**The statement under comment.** Small point masses $m_i$ at angles $\theta_i$ on a thin inextensional ring of mass $M$ split the in-plane pair of order $n\ge2$ by

$$\frac{\delta\omega}{\omega}=\frac{n^2-1}{n^2+1}\,\frac{\bigl|\sum_i m_i e^{2in\theta_i}\bigr|}{M}$$

to first order in $m_i/M$. Here $\delta\omega$ is the full distance between the two frequencies. The comments apply this to a (111) silicon ring with gold dots, trimmed in $n=3$.

**The data.** These values are made for the exercise and rounded as readings are. Quoted errors are standard deviations, independent and of zero mean.

| Quantity | Value | Error |
|---|---|---|
| lower frequency $f_-$ | 118412.3 Hz | 0.3 Hz |
| upper frequency $f_+$ | 118459.8 Hz | 0.3 Hz |
| radial antinode $\psi$ of the lower mode | 13.2° | 0.5° |
| total mass $M$, ring with dots | 3.70 µg | relative 0.02 |
| mass of one gold dot | 0.100 ng | taken as exact |

Removable dots sit in two families. Family 1 starts at $\theta_1=$ 5° and family 2 at $\theta_2=$ 20°. Each repeats in steps of $\pi/3$ around the ring, with 4 dots at each of its six angles. The dot angles are taken as exact. How unevenly is the mass distributed, and how many dots must go from each family?

**"Inextensional": what moves.** Let $w$ be the outward displacement and $v$ the tangential one, positive towards increasing $\theta$. Zero stretching of the centreline requires $w+\partial v/\partial\theta=0$. For one pair this gives

$$w=A\cos n\theta+B\sin n\theta,\qquad v=-\frac{A\sin n\theta-B\cos n\theta}{n}.$$

The model keeps these two coordinates alone. It omits rotary inertia, and the dots add mass but no stiffness.

**"Degenerate": why (111) matters.** Take a uniform cross-section and a bending stress that is uniaxial along the tangent. The elastic energy then depends on Young's modulus $E$ in the tangent direction. For a cubic crystal and a unit vector $(l_1,l_2,l_3)$,

$$\frac1E=s_{11}-2\left(s_{11}-s_{12}-\tfrac12 s_{44}\right)\left(l_1^2l_2^2+l_2^2l_3^2+l_3^2l_1^2\right),$$

where $s_{ij}$ are the elastic compliances. Threefold symmetry about [111] would by itself allow a term in $\cos6\theta$, which is the harmonic that splits $n=3$. In the (111) plane, however, $l_1+l_2+l_3=0$. Squaring this gives $l_1l_2+l_2l_3+l_3l_1=-\tfrac12$, and squaring again gives $\tfrac14$ for the last bracket above. So $E$ is the same all round the ring.

With radius $a$ and second moment of area $J$, the change of curvature has magnitude $|w+w''|/a^2$, and the energy is

$$U=\frac{\pi EJ(n^2-1)^2}{2a^3}(A^2+B^2).$$

The stiffness prefers no orientation. Within these premises, the splitting comes from mass.

**"$2n$" and the prefactor: one line of trigonometry.** A mass element $dm$ at $\theta$ has kinetic energy $\tfrac12(\dot w^2+\dot v^2)\,dm$. Expanding the squares and summing over ring and dots gives

$$T=\frac14\left(1+\frac1{n^2}\right)\left\{M(\dot A^2+\dot B^2)+\gamma\left[C(\dot A^2-\dot B^2)+2S\dot A\dot B\right]\right\},$$

$$\gamma=\frac{n^2-1}{n^2+1},\qquad Z=C+iS=\int e^{2in\theta}\,dm.$$

The phase contains $2n$ because the energy is quadratic in functions of $n\theta$. The numerator of $\gamma$ is a difference because a mass at a radial antinode of one mode still moves tangentially in its partner, with amplitude $1/n$.

A uniform ring contributes nothing to $Z$. Uneven ring mass and gold dots enter on the same footing, so trimming requires the *complete* $Z$ to vanish, not the sum over the dots alone.

**"$|\cdot|/M$": an inversion without expansion.** The bracket in $T$ has principal values $M\pm\gamma|Z|$, and $\omega^2$ is inversely proportional to them. Hence

$$q\equiv\frac{f_+^2-f_-^2}{f_+^2+f_-^2}=\frac{\gamma|Z|}{M}.$$

To first order $q=\delta\omega/\omega$, which recovers the opening statement.

The heavier combination is the lower mode. Its shape $w\propto\cos n(\theta-\psi)$ makes $C\cos2n\psi+S\sin2n\psi$ largest, so $\arg Z=2n\psi$. Together,

$$Z=\frac{qM}{\gamma}\,e^{2in\psi}.$$

The data give $q=$ 4.01 × 10⁻⁴, $|Z|=$ 1.85 ng and $\arg Z=$ 79.2°.

**Which antinode?** The upper mode has its antinodes at $\psi+\pi/(2n)$. Using that angle by mistake reverses the sign of $Z$. For the present data both removals computed below would then be negative, so the correction could not be made by removing dots.

**"Vanish": from a complex number to dots.** Removing mass $r_j$ at $\theta_j$ subtracts $r_je^{2in\theta_j}$ from $Z$. A step of $\pi/3$ changes the phase $6\theta$ by $2\pi$, so all six angles of a family act alike. Solving $r_1e^{2in\theta_1}+r_2e^{2in\theta_2}=Z$ gives

$$r_1=|Z|\frac{\sin2n(\theta_2-\psi)}{D},\qquad r_2=|Z|\frac{\sin2n(\psi-\theta_1)}{D},$$

with $D=\sin2n(\theta_2-\theta_1)$. Both results must be non-negative, since dots can be removed but not added. Here $r_1=$ 1.21 ng and $r_2=$ 1.40 ng. To the nearest whole dot, **12 dots go from family 1 and 14 from family 2**.

**How errors reach the removed masses.** Differentiating $q$ with respect to both frequencies, each with error $\sigma_f$, gives

$$\sigma_q=\frac{4f_+f_-}{(f_+^2+f_-^2)^{3/2}}\,\sigma_f.$$

The relative error of $|Z|$ is therefore

$$s=\sqrt{(\sigma_q/q)^2+(\sigma_M/M)^2}.$$

With $\sigma_\psi$ in radians, first-order propagation yields

$$\sigma_{r_1}^2=r_1^2s^2+\left[\frac{2n|Z|\sigma_\psi\cos2n(\theta_2-\psi)}{D}\right]^2,$$

$$\sigma_{r_2}^2=r_2^2s^2+\left[\frac{2n|Z|\sigma_\psi\cos2n(\psi-\theta_1)}{D}\right]^2.$$

The values are $\sigma_{r_1}=$ 0.078 ng and $\sigma_{r_2}=$ 0.071 ng. Both contain the same errors in $|Z|$ and $\psi$, so they may not be treated as independent.

**How errors reach the trimmed ring.** It is simpler to follow $Z$ itself. An error in $|Z|$ displaces it along its own direction; an error in $\psi$ displaces it sideways by $2n|Z|\,\delta\psi$. These displacements are perpendicular, so their mean squares add. Write $\Delta f=f_+-f_-$. If exactly the computed $r_1$ and $r_2$ are removed, the root-mean-square splitting left behind is, to leading order,

$$\Delta f_{\rm res}=\sqrt{2\sigma_f^2+\Delta f^2\left[(\sigma_M/M)^2+(2n\sigma_\psi)^2\right]}.$$

This is 2.7 Hz, against an initial 47.5 Hz. The angle term exceeds the other two combined, because the factor $2n=6$ multiplies the angular error.

Rounding to whole dots would by itself leave 0.33 Hz, which is less than the residue from the data errors. Smaller dots would therefore not remove the larger contribution; a better $\psi$ would reduce it.

How far can a better $\psi$ alone reduce the residue? The plot shows $\Delta f_{\rm res}$ against $\sigma_\psi$, with the initial splitting of 47.5 Hz, $\sigma_f=$ 0.3 Hz and $\sigma_M/M=$ 0.02 held fixed, beside the splitting that rounding alone would leave. The curve flattens towards small $\sigma_\psi$ and ends at 1.0 Hz, still above the rounding line, because the mass and frequency errors remain.

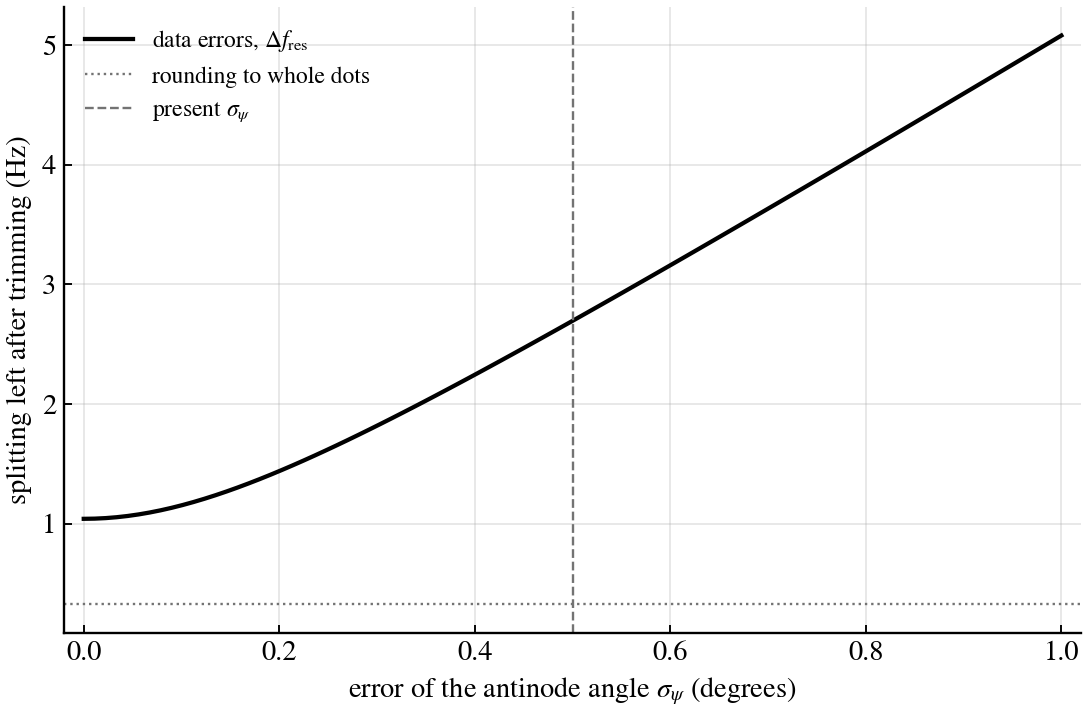

**What limits a second pass.** In $\Delta f_{\rm res}$ the mass and angle terms are proportional to the splitting at the start of the pass, while the frequency term is not. If a new measurement on the trimmed ring has the same $\sigma_f$, $\sigma_\psi$ and $\sigma_M/M$, the mass and angle terms shrink with the new $\Delta f$, provided the new $r_1$ and $r_2$ are again non-negative. The remaining floor from the data is $\sqrt2\,\sigma_f=$ 0.42 Hz.